# A Ni–Ni bond along [110]: an ordering slip in the Slater–Koster d block

**The attempt on this page is wrong.** It lists the orbitals $yz$, $zx$, $xy$ in one order for the rows of a hopping matrix and in another for the columns. It thereby loses the coupling between two orbitals that point at each other.

## Setting and conventions

Atom 1 sits at the origin and atom 2 along the unit vector $\mathbf u=(l,m,n)$, referred to the cubic axes. Of the twelve nearest neighbours in fcc nickel we take the one at $\mathbf u=(1,1,0)/\sqrt2$. The hopping element is $E_{a,b}=\langle a,1|H|b,2\rangle$, so rows belong to atom 1 and columns to atom 2.

The orbitals are real and orthonormal, and the five d orbitals share one radial function. $H$ is real and independent of spin, and the on-site d energy is zero. In the two-centre approximation, the coupling is unchanged by rotations about the bond and by reflections in planes containing it. This leaves three d–d integrals, $V_{dd\sigma}$, $V_{dd\pi}$ and $V_{dd\delta}$, written $V_\sigma$, $V_\pi$, $V_\delta$.

We want the block $T$ for the $t_{2g}$ orbitals $yz$, $zx$, $xy$, and from it the $xy$–$xy$ hopping.

## The attempt (wrong)

Start from two table entries, both derived below:

$$E_{xy,xy}=3l^2m^2V_\sigma+(l^2+m^2-4l^2m^2)V_\pi+(n^2+l^2m^2)V_\delta, \tag{1}$$

$$E_{xy,yz}=ln\left[3m^2V_\sigma+(1-4m^2)V_\pi+(m^2-1)V_\delta\right]. \tag{2}$$

The other $t_{2g}$ entries follow from $E_{a,b}=E_{b,a}$ and the cyclic substitution $x\to y\to z\to x$, $l\to m\to n\to l$.

**Line 1.** For $l=m=1/\sqrt2$ and $n=0$, we find $E_{xy,yz}=E_{xy,zx}=0$ and

$$A\equiv E_{yz,yz}=E_{zx,zx}=\frac{V_\pi+V_\delta}{2},\quad B\equiv E_{yz,zx}=\frac{V_\pi-V_\delta}{2},\quad C\equiv E_{xy,xy}=\frac{3V_\sigma+V_\delta}{4}.$$

**Line 2.** Store the amplitudes on each atom in the order $(yz,zx,xy)$, and label the rows accordingly.

**Line 3.** Fill the columns in the order $(xy,yz,zx)$, in which the cyclic substitution generates them:

$$\tilde T=\begin{pmatrix}0&A&B\\0&B&A\\C&0&0\end{pmatrix}.$$

**Line 4.** The $xy$ orbital is the third basis vector, so its hopping is $\tilde T_{33}$.

**Wrong answer:** the $xy$–$xy$ hopping along [110] is zero.

## The symptom

The lobes of both $xy$ orbitals lie along the bond, yet the answer contains no $V_\sigma$. Three checks confirm the fault.

**The block is not symmetric.** Inversion through the bond midpoint exchanges the identical atoms, and d orbitals are even, so $E_{a,b}=E_{b,a}$. But $\tilde T_{12}=A$, while $\tilde T_{21}=0$.

**Equal integrals do not give the identity.** If $V_\sigma=V_\pi=V_\delta=V$, the coupling is $V$ times the identity in the bond frame, and hence in every frame. The attempt gives $VP$, with

$$P=\begin{pmatrix}0&1&0\\0&0&1\\1&0&0\end{pmatrix}.$$

**Band energies come out complex.** With nearest-neighbour hopping, the Bloch Hamiltonian at $\mathbf k=0$ is the sum of twelve blocks. The reflections $x\to-x$, $y\to-y$ and $z\to-z$ map the neighbours onto one another. Each $t_{2g}$ orbital has a pattern of signs under them that no other d orbital shares, so its off-diagonal elements cancel. By (1), the four neighbours in its own plane contribute $C$ each and the other eight $A$ each. The correct level is therefore threefold, at

$$\varepsilon_\Gamma=4\cdot C+8\cdot A=3V_\sigma+4V_\pi+5V_\delta. \tag{3}$$

Repeating line 3 on every bond gives $\varepsilon_\Gamma P$ instead. Its eigenvalues are $\varepsilon_\Gamma$ and $\varepsilon_\Gamma e^{\pm2\pi i/3}$, which no Hermitian matrix can have for $\varepsilon_\Gamma\ne0$.

## The faulty line

The fault is in **line 3**. Its third column describes $zx$ on atom 2, but line 4 reads it as $xy$. The zero is really $E_{xy,zx}$.

In matrix form, $\tilde T=TP$. A consistent reordering acts on both sides, $P^{\mathsf T}TP$, and preserves symmetry and eigenvalues.

The levels of an isolated pair cannot reveal the slip. In the $t_{2g}$ basis they are the eigenvalues of

$$\begin{pmatrix}0&\tilde T\\ \tilde T^{\mathsf T}&0\end{pmatrix},$$

which are plus and minus the square roots of the eigenvalues of $\tilde T\tilde T^{\mathsf T}$. Since $PP^{\mathsf T}$ is the identity, $\tilde T\tilde T^{\mathsf T}=TT^{\mathsf T}$, and the levels are unchanged.

## The mended derivation

### Orbitals as tensors

Write the angular part of a d orbital as $\sqrt{15/(8\pi)}\;\hat{\mathbf r}^{\mathsf T}Q\,\hat{\mathbf r}$, with $Q$ a traceless symmetric $3\times3$ matrix. The angular overlap of two such functions is $\operatorname{tr}(Q_aQ_b)$. An orthonormal basis consists of

$$Q_{xy}=\frac{\mathbf e_x\mathbf e_y^{\mathsf T}+\mathbf e_y\mathbf e_x^{\mathsf T}}{\sqrt2},\quad Q_{x^2-y^2}=\frac{\operatorname{diag}(1,-1,0)}{\sqrt2},\quad Q_{3z^2-r^2}=\frac{\operatorname{diag}(-1,-1,2)}{\sqrt6}$$

and the cyclic partners $Q_{yz}$ and $Q_{zx}$.

Use the same orthonormal bond frame $(\mathbf e_1,\mathbf e_2,\mathbf u)$ on both atoms. Rotating the basis into it gives

$$Q_\sigma=\frac{3\mathbf u\mathbf u^{\mathsf T}-\mathbb 1}{\sqrt6},\qquad Q_{\pi i}=\frac{\mathbf u\mathbf e_i^{\mathsf T}+\mathbf e_i\mathbf u^{\mathsf T}}{\sqrt2}\quad(i=1,2),$$

and two $\delta$ tensors in the transverse plane. In this basis the coupling is diagonal, with values $V_\sigma,V_\pi,V_\pi,V_\delta,V_\delta$.

### Projection onto the bond

The $\sigma$ amplitude of orbital $a$ is

$$g_a=\operatorname{tr}(Q_aQ_\sigma)=\sqrt{3/2}\;\mathbf u^{\mathsf T}Q_a\mathbf u.$$

Its $\pi$ amplitudes are $\mathbf e_i\cdot\mathbf w_a$, where $\mathbf w_a=\sqrt2\,Q_a\mathbf u$. Because $\mathbf u\cdot\mathbf w_a=2g_a/\sqrt3$, they form the transverse vector

$$\mathbf t_a=\mathbf w_a-\frac{2}{\sqrt3}\,g_a\mathbf u,\qquad \mathbf t_a\cdot\mathbf t_b=\mathbf w_a\cdot\mathbf w_b-\frac43g_ag_b.$$

The following list fixes one order for both rows and columns.

| Index | Orbital | $g_a$ | $\mathbf w_a$ |
|---|---|---|---|
| 1 | $yz$ | $\sqrt3\,mn$ | $(0,n,m)$ |
| 2 | $zx$ | $\sqrt3\,nl$ | $(n,0,l)$ |
| 3 | $xy$ | $\sqrt3\,lm$ | $(m,l,0)$ |
| 4 | $x^2-y^2$ | $\sqrt3\,(l^2-m^2)/2$ | $(l,-m,0)$ |
| 5 | $3z^2-r^2$ | $n^2-(l^2+m^2)/2$ | $(-l,-m,2n)/\sqrt3$ |

The $\sigma$, $\pi$ and $\delta$ projectors sum to the identity, so every d–d entry is

$$E_{a,b}=g_ag_bV_\sigma+\mathbf t_a\cdot\mathbf t_b\,V_\pi+\left(\delta_{ab}-g_ag_b-\mathbf t_a\cdot\mathbf t_b\right)V_\delta. \tag{4}$$

For $a=b=xy$, we have $g_a^2=3l^2m^2$ and $\mathbf t_a\cdot\mathbf t_a=l^2+m^2-4l^2m^2$, which gives (1). For the pair $xy$, $yz$, the products are $3lm^2n$ and $ln(1-4m^2)$, which gives (2).

The same amplitudes give the entries with an s or p orbital on atom 1. Let $V_{sd\sigma}$ couple s to $Q_\sigma$, let $V_{pd\sigma}$ couple the p orbital along $+\mathbf u$ to $Q_\sigma$, and let $V_{pd\pi}$ couple the p orbital along $+\mathbf e_i$ to $Q_{\pi i}$. A p orbital rotates as a vector, so for $j=x,y,z$,

$$E_{s,b}=g_bV_{sd\sigma},\qquad E_{j,b}=u_jg_bV_{pd\sigma}+(\mathbf t_b)_jV_{pd\pi}.$$

In particular,

$$E_{s,xy}=\sqrt3\,lm\,V_{sd\sigma},\qquad E_{x,xy}=\sqrt3\,l^2m\,V_{pd\sigma}+m(1-2l^2)V_{pd\pi}.$$

### The [110] block

Equation (4) gives

$$E=\begin{pmatrix}A&B&0&0&0\\B&A&0&0&0\\0&0&C&0&D\\0&0&0&V_\pi&0\\0&0&D&0&G\end{pmatrix},\qquad D=-\frac{\sqrt3}{4}(V_\sigma-V_\delta),\quad G=\frac{V_\sigma+3V_\delta}{4}.$$

This matrix is symmetric and has the eigenvalues $V_\sigma,V_\pi,V_\pi,V_\delta,V_\delta$. Its upper left $3\times3$ block is $T$.

**Correct answer:** the $xy$–$xy$ hopping along [110] is $T_{33}=(3V_\sigma+V_\delta)/4$.

## Size of the error

We assume the model values $V_\sigma$ = −0.6 eV, $V_\pi$ = 0.4 eV and $V_\delta$ = −0.1 eV. The numbers below belong to this model of the Ni–Ni bond, not to measured nickel.

| Atom 1, atom 2 | Correct (eV) | Attempt (eV) |
|---|---|---|
| $yz$, $yz$ | 0.150 | 0 |
| $yz$, $zx$ | 0.250 | 0.150 |
| $yz$, $xy$ | 0 | 0.250 |
| $zx$, $yz$ | 0.250 | 0 |
| $zx$, $zx$ | 0.150 | 0.250 |
| $zx$, $xy$ | 0 | 0.150 |
| $xy$, $yz$ | 0 | −0.475 |
| $xy$, $zx$ | 0 | 0 |
| $xy$, $xy$ | −0.475 | 0 |

The attempt misses the whole $xy$–$xy$ hopping, which is the element of $T$ with the largest magnitude. With the norm $\lVert M\rVert^2=\operatorname{tr}(M^{\mathsf T}M)$,

$$\lVert\tilde T-T\rVert^2=2\left[A^2+B^2+(A-B)^2+C^2\right],\qquad \lVert T\rVert^2=2\left(A^2+B^2\right)+C^2.$$

The error has norm 0.801 eV, which is 1.27 times the norm of the block itself.

The plot below follows the $xy$–$xy$ hopping (1) as the bond turns in the $xy$ plane, $\mathbf u=(\cos\varphi,\sin\varphi,0)$, with the three model integrals held fixed. It runs from $V_\pi$ along [100] to its minimum $C$ = −0.475 eV along [110], where the lobes point at each other and the $V_\sigma$ term alone supplies −0.450 eV. The attempt reads $E_{xy,zx}$ instead, which vanishes throughout this plane, so its error is largest along [110].

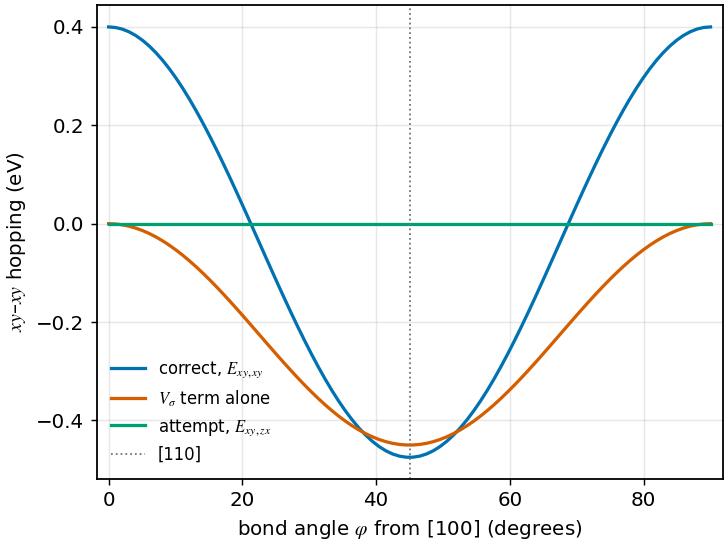

In the crystal, (3) puts the threefold level at −0.700 eV. The attempt moves two of its three states to (0.350 ± 0.606 $i$) eV.

Forcing the matrix to be Hermitian does not repair it. Equation (4) is even in $\mathbf u$, so filling six bonds by line 3 and using the transposes for the six opposite bonds gives $\varepsilon_\Gamma(P+P^{\mathsf T})/2$. Its eigenvalues are real: $\varepsilon_\Gamma$ once and $-\varepsilon_\Gamma/2$ twice. The level that should be threefold is then split by $3|\varepsilon_\Gamma|/2$, or 1.05 eV in this model.